Dear colleague,

The work needed to form a critical droplet contains a term set by two curvature coefficients of the liquid-vapour interface, the Helfrich rigidities k and k̄. I derive them here for a square-gradient fluid with a symmetric double well, carry them into the nucleation barrier, and evaluate the barrier for a model fluid that stands in for your propane.

1. Premises and conventions

Take a one-component fluid at fixed temperature T and chemical potential μ, described by its number density ρ. At coexistence the liquid and the vapour have densities ρ_l and ρ_v, chemical potential μ₀ and pressure p₀. I write Δρ = ρ_l − ρ_v and Δμ = μ − μ₀. My first premise is that the grand potential is

Ω[ρ] = ∫ [m|∇ρ|² + B(ρ − ρ_l)²(ρ − ρ_v)² − p₀ − ρΔμ] dV,   (1)

with positive constants m and B. The second is the mean-field premise: bulk phases, the planar interface and curved interfaces are stationary points of (1), and the grand potential of each is the value of Ω there. The third is that the radius of a curved interface is large compared with its thickness, and that its profile can be expanded in powers of the inverse radius, in the form given in section 4.

I treat a liquid cylinder (n = 1) and a liquid sphere (n = 2) together, each surrounded by supersaturated vapour, so that Δμ > 0. Extensive quantities of the cylinder are taken per unit length. Let ρ₊ and ρ₋ be the densities of the uniform liquid and the uniform vapour at the actual chemical potential μ, and let Δp be the pressure of that liquid minus the pressure of that vapour. A dividing surface of radius R has area S and encloses a volume V = SR/(n + 1). I choose the equimolar radius, defined by

∫ (ρ − ρ₋) dV = (ρ₊ − ρ₋)V.   (2)

If ΔΩ is the grand potential of the cylinder or sphere minus that of the uniform vapour, the surface tension γₙ(R) is defined by

ΔΩ = −ΔpV + γₙS.   (3)

The Helfrich expansion writes the tension as γ − δγC + kC²/2 + k̄K. Here γ is the planar tension, δ the Tolman length, C the sum of the two principal curvatures and K their product, with curvatures counted positive when the liquid is inside. The cylinder has C = 1/R and K = 0, and the sphere has C = 2/R and K = 1/R². Hence

γ₁ = γ − δγ/R + k/(2R²) + …,
γ₂ = γ − 2δγ/R + (2k + k̄)/R² + …   (4)

The cylinder therefore gives k, and the sphere then gives k̄.

2. The planar interface

Put ρ = (ρ_l + ρ_v)/2 + φΔρ/2, so that φ = 1 is the coexisting liquid and φ = −1 the coexisting vapour. Define a length ξ, a pressure P and a dimensionless field h by

ξ = √(m/B)/Δρ,   P = BΔρ⁴/8,   h = ΔρΔμ/(2P).

Apart from a term that is independent of φ and cancels from ΔΩ, the integrand of (1) becomes

P[2ξ²|∇φ|² + w(φ)],   w(φ) = (1 − φ²)²/2 − hφ.   (5)

At coexistence h = 0, and a profile that depends on the normal coordinate z is stationary if 4ξ² d²φ/dz² = −2φ(1 − φ²). With the liquid at negative z the solution is

φ = −tanh(z/2ξ),

as you can confirm by differentiating twice; z/2ξ means z/(2ξ). This fixes the convention for ξ: the profile approaches its bulk values as exp(−|z|/ξ).

For this profile the two terms in the bracket of (5) are equal, each being (1/2)sech⁴(z/2ξ). The substitution t = tanh y gives ∫ sech²y dy = 2 and ∫ sech⁴y dy = 4/3 over the whole line. The planar tension and the field are thus

γ = P·2ξ·(4/3) = 8Pξ/3,   h = 4ξΔρΔμ/(3γ).   (6)

From now on γ and ξ replace m and B as the parameters of the model.

3. The bulk phases away from coexistence

Uniform phases satisfy dw/dφ = 2φ³ − 2φ − h = 0. The local maximum of 2φ³ − 2φ is 4/(3√3), so for 0 < h < 4/(3√3) there are three real roots. The outer two are minima of w and describe the liquid and the metastable vapour. Call them b + A and b − A, with A > 0. The cubic has no quadratic term, so its roots sum to zero and the middle root is −2b. Therefore

dw/dφ = 2[(φ − b)² − A²](φ + 2b).

Comparing the linear and the constant terms with those of 2φ³ − 2φ − h gives

A² = 1 − 3b²,   h = 4b(1 − 4b²).   (7)

Now measure the density from the actual bulk values by writing φ = b + Aψ. Then ψ = 1 in the liquid and ψ = −1 in the vapour at any supersaturation in this range, and (ρ − ρ₋)/(ρ₊ − ρ₋) = (1 + ψ)/2. The factorised derivative becomes

dw/dψ = A⁴(ψ² − 1)(2ψ + λ),   λ = 6b/A.

Inserting b = Aλ/6 into the first of (7) expresses A through λ:

A² = 1/(1 + λ²/12).   (8)

Integration of dw/dψ from the vapour value ψ = −1 gives

w − w(b − A) = A⁴[(1 − ψ²)²/2 − (4/3)λG(ψ)],
G(ψ) = (2 + 3ψ − ψ³)/4.   (9)

The function G rises from G(−1) = 0 to G(1) = 1, with slope (3/4)(1 − ψ²). The pressure of a uniform phase is minus its grand potential per volume. Setting ψ = 1 in (9) and using (6), we obtain

Δp = (4/3)PA⁴λ = γA⁴λ/(2ξ).   (10)

Let r be the distance from the axis or the centre, and introduce the scaled distance u = Ar/(2ξ) and the scaled equimolar radius U = AR/(2ξ). With a prime for d/du, the gradient term in (5) is A⁴ψ′²/2, and the volume element is dV = S(u/U)ⁿ(2ξ/A) du. Since 2ξP = 3γ/4, the excess grand potential is ΔΩ = SγA³I/Uⁿ, where

I[ψ] = ∫ uⁿ [(3/8)ψ′² + (3/8)(1 − ψ²)² − λG(ψ)] du,   (11)

integrated from 0 to ∞. By (10), ΔpV/S = γA³λU/(n + 1). The definitions (3) and (2) now read

γₙ = γA³ [I + λUⁿ⁺¹/(n + 1)]/Uⁿ,   (12)

Uⁿ⁺¹/(n + 1) = ∫ uⁿ (1 + ψ)/2 du.   (13)

4. The curved profile

The Euler-Lagrange equation of (11) is

ψ″ + (n/u)ψ′ = −(2ψ + λ)(1 − ψ²),   (14)

with ψ′ = 0 at u = 0 and ψ → −1 at infinity. Let Y be the value of u at which ψ crosses zero, and put y = u − Y and ε = 1/Y. Then 1/u = ε − ε²y + ε³y² − …. My third premise is that

ψ = ψ₀(y) + εψ₁(y) + ε²ψ₂(y) + …,   λ = ελ₁ + ε²λ₂ + …,

where ψ₀ = −tanh y is the planar profile and the corrections decay exponentially for large |y|. By the definition of Y, every correction vanishes at y = 0. Extending an integral over y from −Y to −∞ changes it by an amount that is exponentially small in Y and so contributes to no power of ε. All integrals over y below run over the whole line.

Write s = sech²y, so that ψ₀′ = −s and 1 − ψ₀² = s. Differentiating s twice gives

s″ = 4s − 6s².   (15)

Linearising (14) about ψ₀ produces the operator L, defined by Lf = f″ + (6s − 4)f, and (15) says that Ls = 0. For any decaying function f, two integrations by parts then give ∫ s Lf dy = ∫ f Ls dy = 0. So an equation Lf = q can have a decaying solution only if ∫ sq dy = 0.

At first order in ε, equation (14) is

Lψ₁ = (n − λ₁)s.

The solvability condition gives λ₁ = n, and thus Lψ₁ = 0. The Wronskian of two solutions of Lf = 0 is constant, so a solution independent of s grows at infinity. Hence ψ₁ is a multiple of s, and ψ₁(0) = 0 makes that multiple zero. The whole first-order change of the density is contained in the shift b of the bulk values.

At second order, with ψ₁ = 0, equation (14) is

Lψ₂ = −(ny + λ₂)s.

The function ys² is odd, so the solvability condition gives λ₂ = 0. To see that a decaying solution exists, put ψ₂ = sg. Because Ls = 0, we have s L(sg) = (s²g′)′, and therefore

(s²g′)′ = −nys².   (16)

We take s²g′ to be n times the integral of ys² from y to ∞. That integral is even in y and falls as |y|exp(−4|y|), while s² falls as exp(−4|y|). So g′ grows linearly, g grows quadratically, and ψ₂ = sg decays exponentially. The constant in g is fixed by g(0) = 0. We have found

ψ = −tanh y + O(ε²),   λ = nε + O(ε³),   (17)

and (8) then gives

A³ = 1 − n²ε²/8 + O(ε⁴).   (18)

5. Two moments and the equimolar radius

The integrals in (11) and (13) reduce to averages with the weights s/2 and 3s²/4. Both weights are even in y and integrate to one, so we need their second moments.

For y > 0 we have s = 4 Σ (−1)ʲ⁺¹ j exp(−2jy), summed over j = 1, 2, …. The integral of y²exp(−2jy) over the positive half-line is 1/(4j³). Doubling for the negative half-line gives

∫ y²s dy = 2 Σ (−1)ʲ⁺¹/j² = π²/6.

Next multiply (15) by y² and integrate. Two integrations by parts turn the left side into 2∫ s dy = 4, so 4 = 4π²/6 − 6∫ y²s² dy, or ∫ y²s² dy = (π² − 6)/9. The weight s/2 thus has the second moment π²/12, and the weight 3s²/4 has the second moment

v = (π² − 6)/12.   (19)

For an even, normalised weight with second moment M, expanding the powers of u = Y + y gives, for n = 1 and n = 2,

⟨uⁿ⟩ = Yⁿ + n(n − 1)MYⁿ⁻²/2,
⟨uⁿ⁺¹⟩/(n + 1) = Yⁿ⁺¹/(n + 1) + nMYⁿ⁻¹/2.   (20)

Insert (17) into (13) and integrate by parts. The derivative of (1 + ψ₀)/2 is −s/2, so the second line of (20) applies with M = π²/12:

Uⁿ⁺¹/(n + 1) = Yⁿ⁺¹/(n + 1) + nπ²Yⁿ⁻¹/24 + O(Yⁿ⁻²).

The remainder comes from the O(ε²) part of the profile. Writing U = Y + d and expanding the left side to first order in d, we find

d = nπ²ε/24 + O(ε²).   (21)

The equimolar surface therefore lies outside the zero of ψ by a distance that vanishes in the planar limit.

6. The tension and the rigidities

The solution ψ of (14) makes I stationary at fixed λ. If we replace it in (11) by ψ₀, centred at the same Y, the change of I has no term linear in ψ₀ − ψ. By (17) that difference is of order ε² and confined to the interface, where uⁿ is of order Yⁿ. The replacement thus changes I by O(Yⁿε⁴), and we can evaluate I with ψ₀.

With ψ₀, the first two terms in the bracket of (11) add up to 3s²/4, and their integral is ⟨uⁿ⟩ with M = v. The derivative of G(ψ₀) is −3s²/4, so an integration by parts turns the third term into −λ⟨uⁿ⁺¹⟩/(n + 1), again with M = v. By (20),

I = Yⁿ + n(n − 1)vYⁿ⁻²/2 − λ[Yⁿ⁺¹/(n + 1) + nvYⁿ⁻¹/2] + O(Yⁿε⁴).

The other term in the bracket of (12) is

λUⁿ⁺¹/(n + 1) = λ[Yⁿ⁺¹/(n + 1) + Yⁿd] + O(Yⁿε⁴),

because λ and d are both of order ε. In the sum the terms in Yⁿ⁺¹ cancel. With λ from (17), the terms in v combine to [n(n − 1) − n²]vε²Yⁿ/2, so

I + λUⁿ⁺¹/(n + 1) = Yⁿ[1 + nεd − nvε²/2 + O(ε⁴)].

The denominator of (12) is Uⁿ = Yⁿ[1 + nεd + O(ε⁴)]. The term nεd drops out of the quotient, which is 1 − nvε²/2 + O(ε⁴). Multiplying by A³ from (18) gives

γₙ = γ[1 − (n²/8 + nv/2)ε² + O(ε⁴)].

The part n²/8 comes from the reduced density difference between the two bulk phases, and the part nv/2 from the spread of the interface over a range of radii.

It remains to express ε through R. From R = 2ξU/A we have ε = (2ξ/R)·U/(AY), and by (18) and (21) the last factor is 1 + O(ε²). So ε² can be replaced by 4ξ²/R² within the stated remainder. With v from (19),

γₙ = γ − [n²/2 + n(π² − 6)/6] γξ²/R² + O(γξ⁴/R⁴).   (22)

There is no term in 1/R, so comparison with (4) gives δ = 0 for this symmetric model. For the cylinder the bracket equals (π² − 3)/6, and for the sphere it equals π²/3. Hence

k = −(π² − 3)γξ²/3,   (23)

2k + k̄ = −π²γξ²/3,   (24)

and subtracting twice (23) from (24),

k̄ = (π² − 6)γξ²/3.   (25)

The bending rigidity k is negative, the Gaussian rigidity k̄ is positive, and the combination that belongs to a sphere is negative. These results hold for the functional (1), treated in mean field, with the equimolar dividing surface, as coefficients of the expansion in ξ/R.

7. A check through the pressure difference

We can obtain k a second time without evaluating the grand potential. Since Ω is stationary, its derivative with respect to Δμ is the explicit derivative of (1). With (2) this gives dΔΩ/dΔμ = −(ρ₊ − ρ₋)V. The Gibbs-Duhem relation at fixed T gives dΔp/dΔμ = ρ₊ − ρ₋. When we differentiate (3), these two contributions cancel and leave Δp dV = d(γₙS). With dV = S dR and dS = nS dR/R,

Δp = nγₙ/R + dγₙ/dR.

For δ = 0, the expansions (4) therefore require ΔpR/γ = 1 − k/(2γR²) + … for the cylinder. For the sphere they require that ΔpR/(2γ) have no term in 1/R².

To compute Δp directly, multiply (14) by ψ′ and integrate across the interface, where ψ runs from 1 to −1. The terms ψ″ψ′ and 2ψ(1 − ψ²)ψ′ integrate to zero, and the term in λ gives 4λ/3, so

λ = (3n/4) ∫ (ψ′²/u) du.

Insert ψ′ = −s + ε²ψ₂′ and the expansion of 1/u. The odd term ys² integrates to zero, which leaves

λ = nε[1 + ε²(v − (3/2)∫ sψ₂′ dy) + O(ε³)].

Three integrations by parts, with ψ₂ = sg and (16), give

∫ sψ₂′ dy = −∫ ss′g dy = (1/2)∫ s²g′ dy = (n/2)∫ y²s² dy = 2nv/3.

Thus λ = nε[1 − (n − 1)vε² + O(ε³)]. By (10), ΔpR/(nγ) = A³λU/n, and with (18) and (21) this becomes

ΔpR/(nγ) = 1 + [nπ²/24 − n²/8 − (n − 1)v]ε² + O(ε³).   (26)

For the cylinder the bracket is (π² − 3)/24. Setting ε² = 4ξ²/R² and equating the correction to −k/(2γR²) reproduces (23). For the sphere the bracket is π²/12 − 1/2 − v, which vanishes by (19), as required.

8. The nucleation barrier

I identify the critical nucleus with the spherical stationary profile, and the barrier W with its ΔΩ. Equations (3), (22) and (24) give

W = −(4π/3)R³Δp + 4πγR² + 4π(2k + k̄) + O(γξ⁴/R²).

Define the Laplace radius R_L = 2γ/Δp and write R = R_L(1 + η). The first two terms then add up to (4π/3)γR_L²(1 − 3η² − 2η³). By (26), η is at most of order ε³, so its contribution falls within the remainder. Therefore

W = 16πγ³/(3Δp²) − (4π³/3)γξ² + O(γξ⁴/R²).   (27)

The second term is the rigidity correction 4π(2k + k̄). It lowers the barrier by an amount that is independent of the supersaturation.

If you specify the supersaturation through Δμ, a second constant of the same order appears. Equation (10) gives Δp = 8PA³b, while (7) and the definition of h give ΔρΔμ = 8Pb(1 − 4b²). Their ratio is

Δp/(ΔρΔμ) = (1 − 3b²)^(3/2)/(1 − 4b²) = 1 − b²/2 + O(b⁴).   (28)

Define the classical barrier as the one with the planar tension and with Δp replaced by ΔρΔμ:

W_c = 16πγ³/(3Δρ²Δμ²).

By (28), the first term of (27) is W_c[1 + b² + O(b⁴)]. To leading order, W_c = (4π/3)γR² and b = Aλ/6 = ε/3 = 2ξ/(3R), so W_c b² = (16π/27)γξ². This term arises because the bulk densities change with μ, and I call it the compressibility term. The barrier is

W = W_c − (4π³/3)γξ² + (16π/27)γξ² + O(γξ⁴/R²).   (29)

At fixed temperature, a plot of W against 1/Δμ² thus approaches, for small Δμ, a straight line with the classical slope and a negative intercept.

How far below the classical barrier does this line lie? The figure shows W_c and (29), without its remainder, in units of the thermal energy k_BT for the model fluid of section 9 (assumed values γ = 0.007 N/m, ξ = 0.4 nm and Δρ = 6 nm⁻³, at T = 300 K): the corrected line lies 10.7 k_BT lower throughout, so the relative correction grows as the barrier falls. Towards the left the line is only an extrapolation to the intercept, since (29) requires a large droplet and the vapour is metastable only for (k_BT/Δμ)² above 6.1.

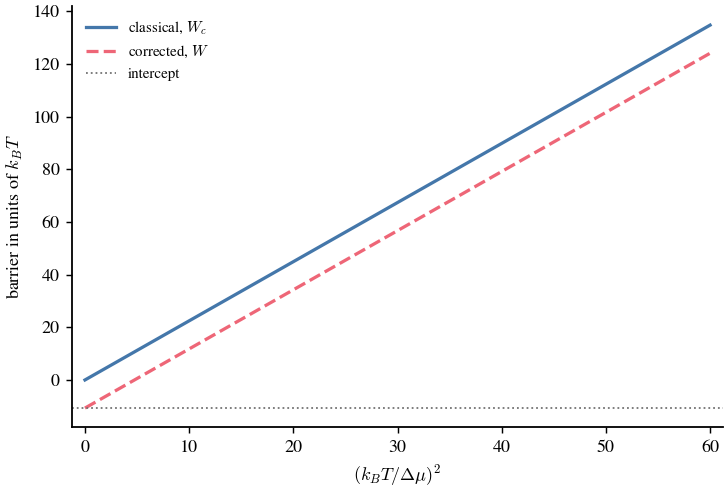

9. Numerical illustration

In place of propane I take a model fluid obeying (1), with three assumed parameters: a planar tension γ = 0.007 N/m, a length ξ = 0.4 nm and a density difference Δρ = 6 molecules per nm³. The numbers that follow belong to this model and are not measured properties of propane. Let the vapour be held at T = 300 K with Δμ = 0.15 k_BT, where k_B is Boltzmann's constant.

The energy scale of the rigidities is γξ² = 1.12 × 10⁻²¹ J, or 0.270 k_BT. Equations (23) to (25) give

k = −0.619 k_BT,   k̄ = 0.349 k_BT,   2k + k̄ = −0.890 k_BT.

From (6), h = 0.284. This lies below the limit 4/(3√3) = 0.770, so the vapour is metastable. Solving (7) gives b = 0.0725, and (28) gives Δp = 3.72 MPa. The Laplace radius is R_L = 3.77 nm, and the expansion parameter is 2ξ/R_L = 0.212.

The terms of (29), without its remainder, are

classical barrier: 99.8 k_BT,
rigidity term: -11.2 k_BT,
compressibility term: 0.5 k_BT,
corrected barrier: 89.2 k_BT.

To this order the barrier of the model lies 10.7 percent below the classical value, and the Boltzmann factor exp(−W/k_BT) of the critical droplet is larger than the classical one by a factor of 4.3 × 10⁴.